# Threshold law for the electron-impact dissociation rate: limits and scaling

## Statement

Let $T=k_BT_e$ be the electron temperature in energy units, $m_e$ the electron mass, $E$ the collision energy and $E_d>0$ the dissociation threshold. The premises are non-relativistic electrons with an isotropic Maxwellian velocity distribution, target molecules at rest, and the line-of-centres cross section

$$s(E)=s_0\left(1-\frac{E_d}{E}\right)\ \text{for } E>E_d,\qquad s(E)=0\ \text{otherwise.}$$

With $x=E_d/T$ and the mean electron speed $\bar v=\sqrt{8T/(\pi m_e)}$, the rate coefficient is

$$k_d=s_0\,\bar v\,e^{-x}=s_0\sqrt{\frac{8T}{\pi m_e}}\;e^{-E_d/T}.$$

A step cross section, equal to $s_0$ for all $E>E_d$ and zero below, gives

$$k_{\rm step}=(1+x)\,k_d .$$

The scaling consequences, proved below, are these.

| Quantity | Line of centres | Step |
|---|---|---|
| Hot regime, $x\to0$: $k/(s_0\bar v)$ | $1-x+x^2/2-\dots$ | $1-x^2/2+x^3/3-\dots$ |
| Cold regime, $x\to\infty$: $k/(s_0\bar v)$ | $e^{-x}$ | $x\,e^{-x}(1+1/x)$ |
| Temperature exponent $d\ln k/d\ln T$ | $1/2+x$ | $1/2+x^2/(1+x)$ |
| Exponent crossover | $T=2E_d$ | $T=E_d$ |

The exponent crossover is defined as the temperature at which the threshold contributes as much to the exponent as the thermal speed does, namely 1/2.

## Numbers for SF6 at 5 eV

The model takes an electron temperature of 5 eV, an assumed threshold of 10 eV and an assumed cross-section scale $s_0$ of 3 × 10⁻¹⁶ cm². All rates below belong to this model of SF6 dissociation.

The scaled threshold is $x$ = 2 and the mean speed is 1.50 × 10⁶ m/s. The rate coefficient is $k_d$ = 6.08 × 10⁻⁹ cm³/s for the line of centres and 1.82 × 10⁻⁸ cm³/s for the step.

| $T$ (eV) | $x$ | $k_d$ (cm³/s) | exponent | $k_{\rm step}$ (cm³/s) | exponent, step |
|---|---|---|---|---|---|
| 1 | 10 | 9.12 × 10⁻¹³ | 10.5 | 1.00 × 10⁻¹¹ | 9.59 |
| 2 | 5 | 1.91 × 10⁻¹⁰ | 5.50 | 1.15 × 10⁻⁹ | 4.67 |
| 5 | 2 | 6.08 × 10⁻⁹ | 2.50 | 1.82 × 10⁻⁸ | 1.83 |
| 10 | 1 | 2.34 × 10⁻⁸ | 1.50 | 4.67 × 10⁻⁸ | 1 |
| 20 | 0.500 | 5.45 × 10⁻⁸ | 1 | 8.17 × 10⁻⁸ | 0.667 |

The exponent crossovers lie at 20 eV for the line of centres and 10 eV for the step. The setting is on the cold side of both.

## Dimensional analysis

The rate coefficient has the dimension length³/time and depends on $s_0$, $m_e$, $T$ and $E_d$. A product $s_0^a m_e^b T^c E_d^d$ is dimensionless if

- time: $-2(c+d)=0$,
- mass: $b+c+d=0$,
- length: $2a+2(c+d)=0$.

Hence $a=b=0$ and $d=-c$, so every dimensionless product is a power of $x=E_d/T$. Since $s_0\sqrt{T/m_e}$ has the dimension of $k$,

$$k=s_0\sqrt{\frac{T}{m_e}}\;\Phi(x).$$

Two parameters are thereby settled for either cross section: $k\propto s_0$ and $k\propto m_e^{-1/2}$ at all values, with no crossover and no correction within the premises. The regimes of $T$ and $E_d$ are those of the single function $\Phi$.

## Proof of the rate law

The normalised Maxwellian energy distribution is

$$f(E)=\frac{2}{\sqrt\pi}\,T^{-3/2}\sqrt E\,e^{-E/T}.$$

The collision speed is $\sqrt{2E/m_e}$, so

$$k=\int_{E_d}^{\infty}s(E)\sqrt{\frac{2E}{m_e}}\,f(E)\,dE
=\sqrt{\frac{8}{\pi m_e}}\;T^{-3/2}\int_{E_d}^{\infty}s(E)\,E\,e^{-E/T}\,dE .$$

With $y=E/T$ this becomes

$$k=\bar v\int_x^\infty s(yT)\,y\,e^{-y}\,dy .$$

For the line of centres, $s\,y=s_0(y-x)$. Shifting the variable by $x$ gives

$$\int_x^\infty (y-x)e^{-y}dy=e^{-x}\int_0^\infty u\,e^{-u}du=e^{-x}.$$

For the step, the integral is

$$\int_x^\infty y\,e^{-y}dy=(1+x)e^{-x}.$$

These are the two stated results. At $x=0$ both reduce to $s_0\bar v$, which confirms that $\bar v$ is the mean speed.

The weight $(y-x)e^{-y}$ also fixes the energies that matter. Its maximum is at $y=x+1$ and its mean is $x+2$, so dissociating collisions have the most probable energy $E_d+T$ and the mean energy $E_d+2T$. In the setting the mean is 20 eV.

## Hot regime: small $E_d$ or large $T$

Taylor's theorem for $e^{-x}$ with $x>0$ gives

$$1-x\le \frac{k_d}{s_0\bar v}\le 1-x+\frac{x^2}{2}.$$

For the step, the derivative of $(1+x)e^{-x}$ is $-x\,e^{-x}$, so

$$\frac{k_{\rm step}}{s_0\bar v}=1-\int_0^x t\,e^{-t}dt .$$

Inserting $1-t\le e^{-t}\le1$ yields

$$1-\frac{x^2}{2}\le\frac{k_{\rm step}}{s_0\bar v}\le1-\frac{x^2}{2}+\frac{x^3}{3}.$$

The line of centres has a first-order threshold correction, while that of the step is of second order. At fixed $E_d$ the leading terms in temperature are therefore

$$k_d\simeq s_0\sqrt{\frac{8}{\pi m_e}}\left(T^{1/2}-E_dT^{-1/2}\right),\qquad
k_{\rm step}\simeq s_0\sqrt{\frac{8}{\pi m_e}}\left(T^{1/2}-\tfrac12E_d^2T^{-3/2}\right).$$

The threshold-free rate $s_0\bar v$ is too high by at most a fraction $\varepsilon$ of itself if $T\ge E_d/\varepsilon$ for the line of centres, or $T\ge E_d/\sqrt{2\varepsilon}$ for the step. For $\varepsilon$ = 0.1 these sufficient temperatures are 100 eV and 22.4 eV. At the setting the two-term form $1-x$ equals −1, which is negative, so the full exponential is required.

## Cold regime: large $E_d$ or small $T$

At fixed $T$, each increase of $E_d$ by $T$ divides $k_d$ by $e$. For the step the logarithmic slope is

$$-T\,\frac{\partial\ln k_{\rm step}}{\partial E_d}=1-\frac{1}{1+x}=\frac{x}{1+x},$$

which rises from 0 to 1 and passes 1/2 at $E_d=T$.

The ratio $k_{\rm step}/k_d=1+x$ grows without bound on cooling. Its two terms are equal at $T=E_d$, where the ratio is 2. Keeping the term $x$ alone loses the fraction $1/(1+x)$ of $k_{\rm step}$. This is at most $\varepsilon$ for $T\le\varepsilon E_d/(1-\varepsilon)$, which is 1.11 eV for the same tolerance.

The cold limit of $k_d$ is governed by the slope of the cross section at threshold. Since $ds/dE=s_0E_d/E^2$, that slope is $s_0/E_d$. Replace $s(E)$ by its tangent $s_0(E/E_d-1)$ above threshold. Then

$$k_{\rm tan}=s_0\bar v\int_x^\infty y\left(\frac{y}{x}-1\right)e^{-y}dy
=s_0\bar v\,e^{-x}\int_0^\infty\left(u+\frac{u^2}{x}\right)e^{-u}du
=k_d\left(1+\frac2x\right).$$

The tangent's relative excess $2/x$ vanishes on cooling and reaches 1 at $T=E_d/2$. For the model this crossover is at 5 eV, the temperature of the setting. There the threshold slope alone overestimates $k_d$ by a factor 2. The excess is at most $\varepsilon$ for $T\le\varepsilon E_d/2$, or 0.500 eV.

The rate coefficient $k_d$ is plotted against $T$ together with its hot limit $s_0\bar v$ and the tangent form $k_{\rm tan}$, for fixed $E_d$ = 10 eV and $s_0$ = 3 × 10⁻¹⁶ cm². The full result follows the tangent form on the cold side and approaches the threshold-free rate on the hot side. At the marked temperature $T=E_d/2$ the tangent form is already twice $k_d$, while the threshold-free rate is still well above both.

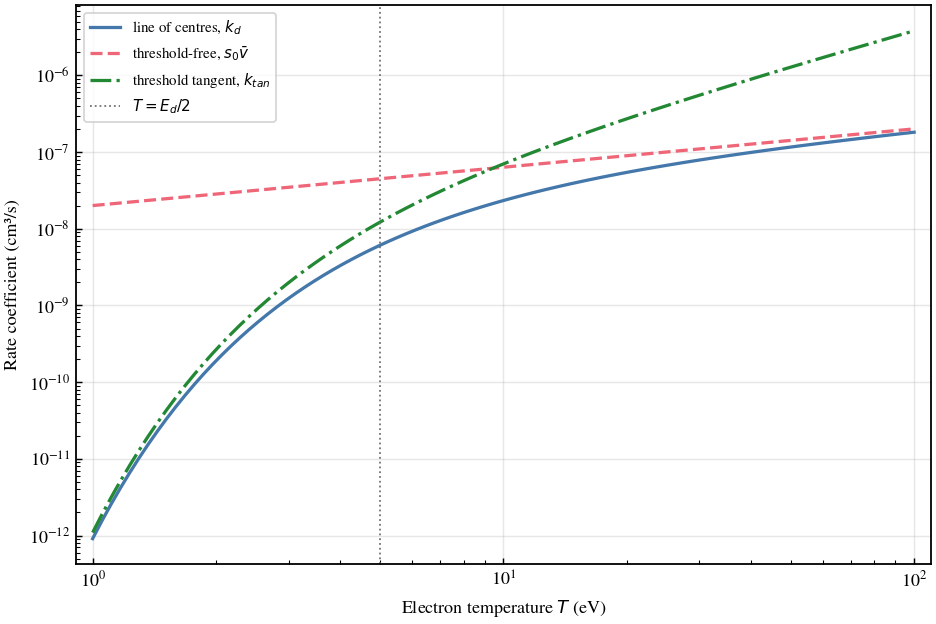

## Temperature exponent and curvature

At fixed $E_d$, $dx/d\ln T=-x$. Differentiating $\ln k_d=\tfrac12\ln T-x+\text{const}$ gives the exponent $1/2+x$. For the step, $\ln(1+x)$ adds $-x/(1+x)$, so its exponent is $1/2+x^2/(1+x)$. Equality of the two contributions requires $x=1/2$ in the first case. In the second it requires

$$2x^2-x-1=(2x+1)(x-1)=0,$$

whose positive root is $x=1$. This proves the tabulated crossovers.

For a relative temperature change $\delta$ about an operating point,

$$\ln\frac{k_d(T+\delta T)}{k_d(T)}=\frac12\ln(1+\delta)+\frac{x\delta}{1+\delta}
=\left(\frac12+x\right)\delta-\left(\frac14+x\right)\delta^2+\dots,$$

where $\delta T$ denotes the product of $\delta$ and $T$. At the setting, $\delta$ = 0.1 multiplies $k_d$ by 1.26.

A second differentiation gives

$$\frac{T^2}{k_d}\frac{d^2k_d}{dT^2}=x^2-x-\frac14 .$$

The rate is convex in $T$ for $x>(1+\sqrt2)/2$, that is, for $T<2(\sqrt2-1)E_d$, or 8.28 eV in the model. By Jensen's inequality, temperature fluctuations confined to that range raise the mean rate above its value at the mean temperature, provided that the electrons are Maxwellian at each instant.

## Conversion crossover in a source

Let gas spend a time $\tau$ in a region of uniform electron density $n_e$ and temperature $T$, in plug flow, with dissociation as the sole loss and no re-formation. Then $dn/dt=-k_dn_en$, and the surviving fraction is $e^{-D}$ with $D=k_dn_e\tau$. For small $D$ the converted fraction is $D-D^2/2+\dots$; for large $D$ it is $1-e^{-D}$, close to full conversion. The crossover $D=1$ requires $k_d=1/(n_e\tau)$. Define

$$K=\frac{1}{n_e\tau\,s_0}\sqrt{\frac{\pi m_e}{8E_d}} .$$

Since $T=E_d/x$, the condition is $K=x^{-1/2}e^{-x}$, or $2x\,e^{2x}=2/K^2$. With the principal Lambert function $W$, defined by $We^W=z$,

$$x_c=\tfrac12W(2/K^2),\qquad T_c=\frac{E_d}{x_c}.$$

The solution is unique because the exponent $1/2+x$ is positive. For large $K$, expanding $xe^{2x}=K^{-2}$ gives $x_c\simeq K^{-2}-2K^{-4}$. For small $K$, one iteration of $x=\ln(1/K)-\tfrac12\ln x$ gives $x_c\simeq\ln(1/K)-\tfrac12\ln\ln(1/K)$. The required temperature then varies logarithmically with $n_e\tau$.

With an assumed electron density of 10¹² cm⁻³ and an assumed residence time of 1 ms, $K$ = 0.0158 and $T_c$ = 2.84 eV. At the setting $D$ = 6.08, and the surviving SF6 fraction in this model is 0.00230.